Inferring the stiffnesses of an atomic row from its thermal displacements

1. The problem

A row of metal atoms lies in a straight trough on a semiconductor surface. Atom n can move sideways by u_n. Neighbours are coupled by a spring constant C, and the trough pulls each atom back with a spring constant K. Both constants are unknown. They are to be found from the thermal displacements of the atoms.

This is a model system, with an assumed atomic spacing a = 0.4 nm along the row and an assumed atomic mass m = 100 amu. Its Hamiltonian is

H = Σ [ p_n²/(2m) + C(u_{n+1} − u_n)²/2 + V(u_n) ], with V(u) = Ku²/2.

The motion is classical, the row is in thermal equilibrium, and the number of atoms N is taken to infinity. Below, kT stands for Boltzmann's constant times temperature.

The data are made for this exercise and rounded as the output of classical simulation runs would be. Two quantities are reported:

s = ⟨u_n²⟩, the variance of the displacement,
ρ_r = ⟨u_n u_{n+r}⟩/s, the correlation coefficient at a separation of r atoms.

Data at T = 600 K:
s = 0.0345 ± 0.0007 Å²
ρ_1 = 0.81 ± 0.01
ρ_5 = 0.37 ± 0.01
ρ_10 = 0.14 ± 0.01

Data at T = 300 K, held back for a check:
s = 0.0171 ± 0.0004 Å²
ρ_5 = 0.36 ± 0.01

The ± values are standard errors and include rounding. Each entry comes from a separate run, so the errors are independent. The temperatures are set values without error.

Three steps are needed: a formula for s and ρ_r in terms of K and C, its inversion, and the passage of the data errors through the inversion.

2. From the row to a transfer operator

Close the row into a ring. The displacement part of the partition function is an integral over all u_n of a product of factors, each of which links two neighbours. Sharing V equally between the two links of an atom gives the factor

T(u,v) = exp{ −[C(u − v)²/2 + V(u)/2 + V(v)/2]/kT }.

Integrating over the displacements multiplies these factors like matrices, so the displacement part equals the trace of the N-th power of the operator T. Let its eigenfunctions be ψ_j and its eigenvalues Λ_j, in descending order. Write each eigenvalue as

Λ_j = √(2πkT/C) exp(−ε_j/kT).

This defines the energies ε_j. For N → ∞ the largest eigenvalue dominates the trace, and the displacement part of the free energy per atom is

−kT ln Λ_0 = ε_0 − (kT/2) ln(2πkT/C).

The argument of this logarithm has the unit of length squared. The momentum part in section 7 removes that unit.

The same expansion gives the correlations. With normalised ψ_j,

⟨u_n u_{n+r}⟩ = Σ_j |⟨ψ_0|u|ψ_j⟩|² exp[−r(ε_j − ε_0)/kT].

If V is even, the term j = 0 vanishes by symmetry. When the term j = 1 is present, it controls the decay at large r, with the correlation length

ξ = a kT/(ε_1 − ε_0).

This length is finite for every T > 0 if V is continuous and exp(−V/kT) has a finite integral. The kernel T(u,v) is then positive and square-integrable, and Jentzsch's theorem makes its largest eigenvalue simple. The gap ε_1 − ε_0 is therefore positive, and the row has no long-range order at T > 0.

3. The stiff limit

The Gaussian part of the kernel smooths whatever function it acts on. Expanding that function about u and integrating term by term gives

∫ exp[−C(u − v)²/(2kT)] f(v) dv = √(2πkT/C) exp[(kT/2C) d²/du²] f(u).

The operator T is thus the constant √(2πkT/C) times three exponentials: exp(−V/2kT), exp[(kT/2C) d²/du²] and exp(−V/2kT). In the stiff limit the potential changes little over the smoothing width √(kT/C). The commutators between the exponents are then dropped, and the exponents add:

[ −((kT)²/2C) d²/du² + V(u) ] ψ = ε ψ.

This is a Schrödinger equation with kT in place of ħ and C in place of the mass. For V = Ku²/2 it is the harmonic oscillator, so

ε_j = kT √(K/C) (j + 1/2), and ξ = a √(C/K).

The harmonic potential also permits a solution without the stiff limit, which shows what the dropped commutators cost.

4. The harmonic row without the stiff limit

Define a number κ > 0 by

cosh κ = 1 + K/(2C), or equivalently 4 sinh²(κ/2) = K/C.

Try ψ_0(u) = exp(−γu²/2) as an eigenfunction of T. In the integral over v, the exponent is a quadratic function:

−(A + γ)v²/2 + (C/kT)uv − Au²/2, with A = (C + K/2)/kT = (C/kT) cosh κ.

Completing the square leaves a Gaussian in u. It has the original width if

γ = A − (C/kT)²/(A + γ), hence γ² = A² − (C/kT)², hence γ = (C/kT) sinh κ.

Then A + γ = (C/kT) exp(κ), and the remaining prefactor is the eigenvalue

Λ_0 = √(2π/(A + γ)) = √(2πkT/C) exp(−κ/2).

Comparison with the definition of ε_j gives ε_0 = kTκ/2.

Next apply T to uψ_0. The Gaussian in v is centred at (C/kT)u/(A + γ) = u exp(−κ), so the function returns multiplied by Λ_0 exp(−κ). Therefore

ε_1 − ε_0 = kTκ, and ξ = a/κ.

The displacement of one atom has the probability density ψ_0², up to normalisation. Its variance is 1/(2γ). Since uψ_0 is proportional to ψ_1, a single term survives in the correlation sum. The two observables are

s = kT/(2C sinh κ),
ρ_r = exp(−κr).

The stiff limit corresponds to small K/C. Expanding the definition of κ gives

κ = √(K/C) [1 − K/(24C) + …],

so the leading term reproduces the Schrödinger result.

5. Inversion

The correlations give κ without any knowledge of temperature or variance:

κ = −(1/r) ln ρ_r.

The variance then sets the scale of the spring constants. Solving the formula for s for C, and using K = 4C sinh²(κ/2), yields

C = kT/(2s sinh κ),
K = kT tanh(κ/2)/s.

First, find κ. A small error δρ_r shifts it by −δρ_r/(rρ_r). If each ρ_r has standard error σ, the standard error of κ from one separation is

σ_r = σ/(rρ_r) = (σ/r) exp(κr).

The three separations give:

r = 1: κ = 0.211 ± 0.012
r = 5: κ = 0.199 ± 0.0054
r = 10: κ = 0.197 ± 0.0071

The middle entry has the smallest error. The reason follows from the logarithm of σ_r, whose derivative with respect to r is κ − 1/r. It vanishes at r = 1/κ, and the second derivative 1/r² is positive, so this is a minimum. For equal errors in ρ_r, the best separation is one correlation length. The error σ_r is the relative error σ/ρ_r divided by r. As r increases up to 1/κ, the divisor r grows by a larger factor than the relative error. Beyond 1/κ, the relative error grows by the larger factor.

At which separation do the correlations fix κ best? The curve shows σ_r against r, with σ = 0.01 and κ held at the value from r = 5, 0.199; the points are the errors of the three entries above. The error falls steeply to its minimum at r = 1/κ and rises more slowly beyond it, so a separation that is too long costs less precision than one that is too short by the same number of atoms.

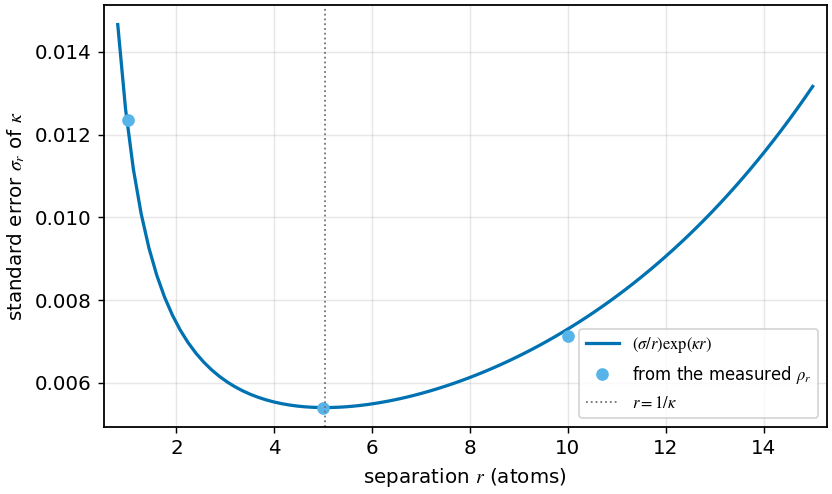

Since the errors are independent, the three values are combined with weights 1/σ_r²:

κ = Σ(κ_r/σ_r²)/Σ(1/σ_r²), with standard error σ_κ = 1/√Σ(1/σ_r²).

The result is κ = 0.199 ± 0.0041. The weights are calculated from the measured ρ_r and then held fixed.

The weighted sum of squared deviations is Σ(κ_r − κ)²/σ_r² = 1.0. With three values and one fitted number, its expected value is 2 to first order in the errors. The sum lies below this, so the three separations are consistent with one exponential.

Second, find the spring constants. At 600 K, kT = 51.7 meV. Inserting κ and s gives

C = 3.73 eV/Å²,
K = 0.149 eV/Å².

The correlation length is ξ = 2.01 ± 0.041 nm, which is 5.01 atomic spacings.

6. How the data errors carry through

Take logarithms of the two inversion formulas and differentiate. The derivative of ln tanh(κ/2) is 1/sinh κ, and that of ln sinh κ is coth κ. Hence

δC/C = −δs/s − coth κ · δκ,
δK/K = −δs/s + δκ/sinh κ.

An error in s moves both constants in the same direction. An error in κ moves them in opposite directions. Let η = σ_s/s be the relative standard error of the variance. As s and κ have independent errors,

(σ_C/C)² = η² + coth²κ · σ_κ²,
(σ_K/K)² = η² + σ_κ²/sinh²κ.

Here η is 2.0 % and σ_κ/κ is 2.0 %. The relative errors are 2.9 % for C and 2.9 % for K. The answer to the problem is therefore

C = 3.73 ± 0.11 eV/Å²,
K = 0.149 ± 0.0043 eV/Å².

These two errors share their sources, so a calculation that uses both constants also needs their covariance. Multiplying the two error equations and averaging gives

cov(ln C, ln K) = η² − (cosh κ/sinh²κ) σ_κ².

The two terms have opposite signs. For the present data they nearly cancel, and the correlation coefficient of the errors is below one tenth in magnitude. This follows from the two errors fed in. A longer run for s alone would reduce η and make the covariance more negative.

Two combinations separate the sources:

K/C = 4 sinh²(κ/2),
KC = (kT)²/[4s² cosh²(κ/2)].

The ratio does not contain s, and its relative error is coth(κ/2) σ_κ = 4.1 %. For the product, the error equations add to

δ(KC)/(KC) = −2δs/s − tanh(κ/2) δκ.

Its relative error is 4.1 %. In the stiff limit tanh(κ/2) tends to zero, and the product is fixed by s and T. More precise correlations thus sharpen the ratio, and a more precise variance sharpens the product.

The stiff-limit formulas would introduce an error of another kind. They give s = kT/(2√(KC)) and κ = √(K/C), which invert to

C_stiff = kT/(2sκ), K_stiff = kTκ/(2s).

Dividing by the earlier results yields

C_stiff/C = sinh κ/κ = 1 + κ²/6 + …,
K_stiff/K = (κ/2)/tanh(κ/2) = 1 + κ²/12 + ….

Both constants come out too large, C by 0.66 % and K by 0.33 %. These shifts are smaller than the statistical errors found above. They do not shrink when more data are collected, because they depend on κ and not on σ.

7. The free energy from the same data

Each atom also contributes a momentum integral. With the usual division by Planck's constant h per atom, it gives the factor √(2πmkT)/h. Its product with √(2πkT/C) is kT/(ħΩ), where Ω = √(C/m). The free energy per atom is then

F/N = ε_0 + kT ln(ħΩ/kT), with ε_0 = kTκ/2.

The first term is the lowest level of the transfer operator. The second collects the Gaussian factors from the momenta and from the coupling.

At 600 K the inferred constants give ε_0 = 5.16 meV and F/N = −68.3 meV. The second value also rests on the assumed mass.

The error of F/N cannot be found by treating C and κ as independent, since C was calculated from κ. Return to the independent data instead. A change in the data produces

δ(F/N) = (kT/2)(δκ + δC/C) = −(kT/2)[δs/s + (coth κ − 1) δκ].

The standard error is therefore

σ_F = (kT/2) √[η² + (coth κ − 1)² σ_κ²] = 0.68 meV.

The part coth κ · δκ comes from C, and the part −δκ comes from ε_0. Their opposite signs reduce the total. Adding the two contributions as if they were independent would miss this.

8. Check at the second temperature

K and C are constants of the model, so κ does not depend on temperature. The harmonic row therefore predicts that ρ_r stays the same and that s is proportional to T.

For 300 K the predictions from the 600 K data are

s = 0.0173 ± 3.5 × 10⁻⁴ Å²,
ρ_5 = 0.369 ± 0.0075.

The error of the first is that of s scaled by the temperature ratio. The error of the second is 5ρ_5σ_κ. The held-back data are 0.0171 ± 0.0004 Å² and 0.36 ± 0.01. Each differs from its prediction by less than the combined standard error, which is the square root of the sum of the two squared errors. At this precision the check does not contradict a harmonic trough with temperature-independent K and C.

9. The procedure in brief

1. Calculate s and ρ_r from the recorded displacements, with their errors.
2. Obtain κ from −(1/r) ln ρ_r. If the ρ_r have equal errors, choose separations near 1/κ. Combine independent values with weights 1/σ_r².
3. Calculate C = kT/(2s sinh κ) and K = kT tanh(κ/2)/s.
4. Carry errors through s and κ, which are independent here, and not through C and K as if they were.
5. Test the inferred row at another temperature: ρ_r should stay fixed and s should scale with T.

These steps hold for a classical row in equilibrium with harmonic nearest-neighbour coupling, a harmonic on-site potential and N → ∞. The error formulas are of first order in the data errors.